# Cancelling depletion with a temperature ramp: a wrong attempt and its repair

**On the model.** Disilane, diluted in a carrier gas, flows through a tube and deposits amorphous silicon by $\mathrm{Si_2H_6 \to 2\,Si + 3\,H_2}$. The depositing surface is spread evenly over $0\le z\le L$, with area $a$ per unit length. The premises are:

- The gas moves in steady plug flow, without axial diffusion, radial gradients or gas-phase reaction.
- The pressure $p$ and the total molar flow $\dot n$ are constant.
- Gas and surface share the local temperature $T(z)$.
- The disilane consumed per unit area and time is $j=k(T)\,c\,y$, with $k=A\,e^{-E/RT}$. Here $y$ is its mole fraction, $c=p/RT$ is the total molar concentration, $R$ is the gas constant, and $A$ and $E$ are positive constants.
- Until the last comment, $c$ is held at its inlet value $c_0$.
- The film has constant density, so the growth rate $G$ is proportional to $j$.

**On the notation.** The disilane balance on a slice of the tube is $\dot n\,dy/dz=-aj$. With the subscript 0 for inlet values, define

$$s=\frac zL,\qquad u=\frac{y}{y_0},\qquad \kappa=\frac{k(T)}{k(T_0)},\qquad D=\frac{aL\,k(T_0)\,c_0}{\dot n}.$$

The relative growth rate is $g=G/G_0=\kappa u$, and the balance becomes

$$\frac{du}{ds}=-Dg=-D\kappa u,\qquad u(0)=1. \tag{1}$$

The Arrhenius law turns a profile $\kappa(s)$ into a temperature profile:

$$\frac1T=\frac1{T_0}-\frac RE\ln\kappa. \tag{2}$$

The total conversion is $X=1-u(1)$. The aim is $g=1$ along the whole tube. All ramps below are compared at the same $T_0$ and the same inlet Damköhler number $D$, so they share the inlet growth rate.

## The wrong attempt

**The three lines marked W lead to a wrong ramp.** The attempt argues that a first-order reaction depletes its reactant exponentially:

$$u=e^{-Ds}. \tag{W1}$$

To keep $\kappa u=1$, it lets the rate constant rise by the reciprocal factor:

$$\kappa=e^{Ds}. \tag{W2}$$

Equation (2) then gives a reciprocal temperature that is linear in position:

$$\frac1{T_{\mathrm w}(z)}=\frac1{T_0}-\frac RE\,\frac{Dz}{L}\qquad\text{(wrong)}. \tag{W3}$$

The attempt claims a uniform film at a conversion of $1-e^{-D}$.

## The symptom

**The silicon does not balance.** Integrating (1) over the tube gives, for any temperature profile,

$$X=D\int_0^1 g\,ds. \tag{3}$$

A uniform film therefore takes up the fraction $D$ of the silicon in the feed. According to (W1), the gas has lost the smaller fraction $1-e^{-D}$. The claimed film holds more silicon than the gas gave up, and for $D>1$ it holds more than entered the tube. The mismatch begins as $D^2/2$, so a check to first order in $D$ misses it.

**The ramp fails in its own reactor.** Insert $\kappa=e^{Ds}$ into (1) and solve, with no assumption about the form of $u$. Separation of variables gives the profiles that (W3) produces:

$$u_{\mathrm w}=\exp\!\left(1-e^{Ds}\right),\qquad g_{\mathrm w}=\exp\!\left(1+Ds-e^{Ds}\right). \tag{4}$$

The slope $d\ln g_{\mathrm w}/ds=D(1-e^{Ds})$ is zero at the inlet and negative beyond it. The film starts flat, with $\ln g_{\mathrm w}=-(Ds)^2/2+\dots$, and thins steadily toward the outlet.

## The faulty line

**The fault is in (W1).** For an arbitrary ramp, the solution of (1) is

$$u(s)=\exp\!\left[-D\int_0^s\kappa(s')\,ds'\right]. \tag{5}$$

This equals $e^{-Ds}$ along the tube if and only if $\kappa=1$ throughout, as differentiating the exponent shows. Line (W1) thus describes an isothermal tube, and (W2) removes that premise. Lines (W2) and (W3) are correct operations on a wrong input.

In the isothermal tube, consumption slows as the reactant runs down, and this makes the decay exponential. A ramp that makes growth uniform makes consumption uniform too, because growth and consumption are the same flux $j$.

## The mended derivation

**Impose uniformity before solving the balance.** With $g=1$, equation (1) reads $du/ds=-D$. The depletion is linear:

$$u=1-Ds,\qquad X=D. \tag{6}$$

This satisfies (3). It also shows that the conversion is fixed by the area, the flow, the gas concentration and the inlet rate constant.

The condition $\kappa u=1$ now requires $\kappa=1/(1-Xs)$, and (2) gives

$$\boxed{\;\frac1{T(z)}=\frac1{T_0}+\frac RE\,\ln\!\left(1-\frac{Xz}{L}\right)\;} \tag{7}$$

The logarithm is negative and decreasing for $z>0$, so the temperature rises downstream. Under the stated premises, (7) gives a finite positive temperature over the whole tube for $X<1-e^{-E/RT_0}$.

**Close the loop.** The steps above show that (7) is necessary. To show that it is sufficient, put its $\kappa$ into (5). The exponent is $\ln(1-Xs)$, so $u=1-Xs$ and $g=\kappa u=1$.

**What the wrong ramp drops.** In the series $\ln(1-Xs)=-Xs-(Xs)^2/2-\dots$, the first term reproduces (W3). All the further terms are negative, so the wrong ramp is too cold at every $z>0$.

## The size of the error

**A model disilane tube.** Take an inlet at 480 °C and a run that deposits 100 nm there. Assume $E=$ 200 kJ/mol and $D=$ 0.6. The numbers below belong to this model. The mended ramp gives 100 nm at every position, while the wrong ramp gives that thickness multiplied by $g_{\mathrm w}$.

| $z/L$ | $T-T_0$, mended (K) | $T_{\mathrm w}-T_0$, wrong (K) | Thickness under the wrong ramp (nm) |
|---|---|---|---|
| 1/4 | 3.9 | 3.6 | 98.8 |
| 1/2 | 8.5 | 7.1 | 95.1 |
| 3/4 | 14.4 | 10.8 | 88.8 |
| 1 | 22.2 | 14.4 | 80.1 |

The wrong ramp leaves the outlet 7.8 K too cold and the film there 19.9 % too thin. Its outlet rate constant is 0.729 times the required one. Less disilane has been consumed upstream, so the outlet mole fraction is 1.10 times that of (6). The product of the two factors is $g_{\mathrm w}(1)=$ 0.801. Equation (4) does not contain $E$: at fixed $D$, another activation energy changes the temperatures in the table and leaves the thicknesses as they are.

**Three conversions for one tube.** The attempt assumes a conversion of 0.451, and its promised film needs 0.600. By (4), its ramp delivers $1-u_{\mathrm w}(1)=$ 0.561.

**Refitting the exponent does not cure the slip.** An exponential $u=e^{-\lambda s}$ with $\lambda=-\ln(1-X)$ has the right outlet value. The resulting ramp, $\kappa=e^{\lambda s}$, agrees with (7) at both ends. Equation (5), however, gives

$$\ln g=\lambda s-\frac D\lambda\left(e^{\lambda s}-1\right).$$

The second derivative, $-D\lambda e^{\lambda s}$, is negative for every $\lambda>0$, so no such ramp gives a uniform film. Growth peaks at $s=\lambda^{-1}\ln(\lambda/D)$, which is 0.462 in the model tube. The film is 8.1 % too thick there and 6.4 % too thin at the outlet.

The film thickness is plotted against $z/L$ for the three ramps, all with $D=$ 0.6 and 100 nm deposited at the inlet. The wrong ramp starts flat and falls to 80.1 nm at the outlet, while the refitted exponential overshoots to 108.1 nm before it drops to 93.6 nm. Only the mended ramp (7) keeps the film uniform along the whole tube.

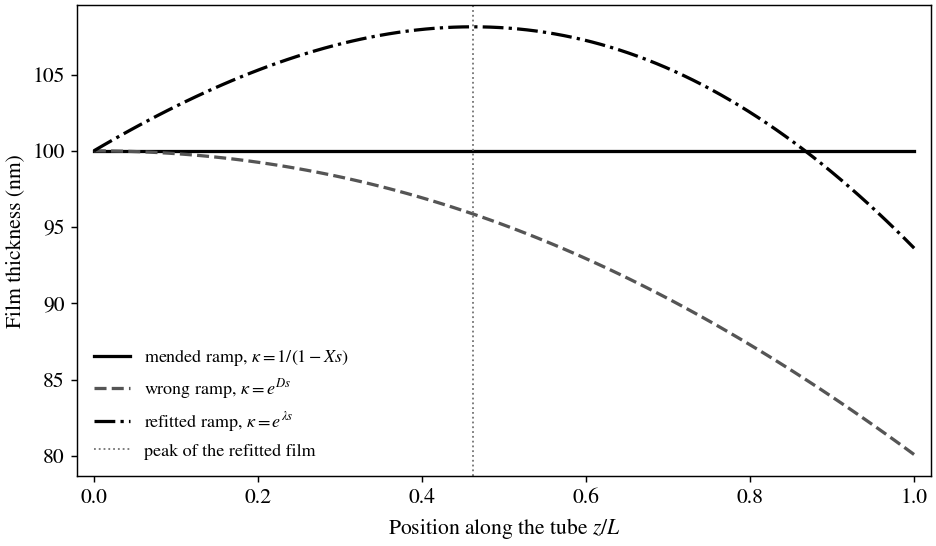

**On the gas density held fixed.** Restoring $c=c_0T_0/T$ changes the growth rate to $g=\kappa u\,T_0/T$. The balance $du/ds=-Dg$ is unchanged, so uniform growth still implies the linear depletion (6). The ramp now solves

$$\frac ER\left(\frac1{T_0}-\frac1T\right)-\ln\frac{T}{T_0}=-\ln(1-Xs).$$

The left side increases with $T$ for $T<E/R$, so the root in that range is unique. In the model tube it gives an outlet rise of 23.0 K, which is 0.75 K above that of (7). This shift is about a tenth of the 7.8 K lost by using exponential depletion.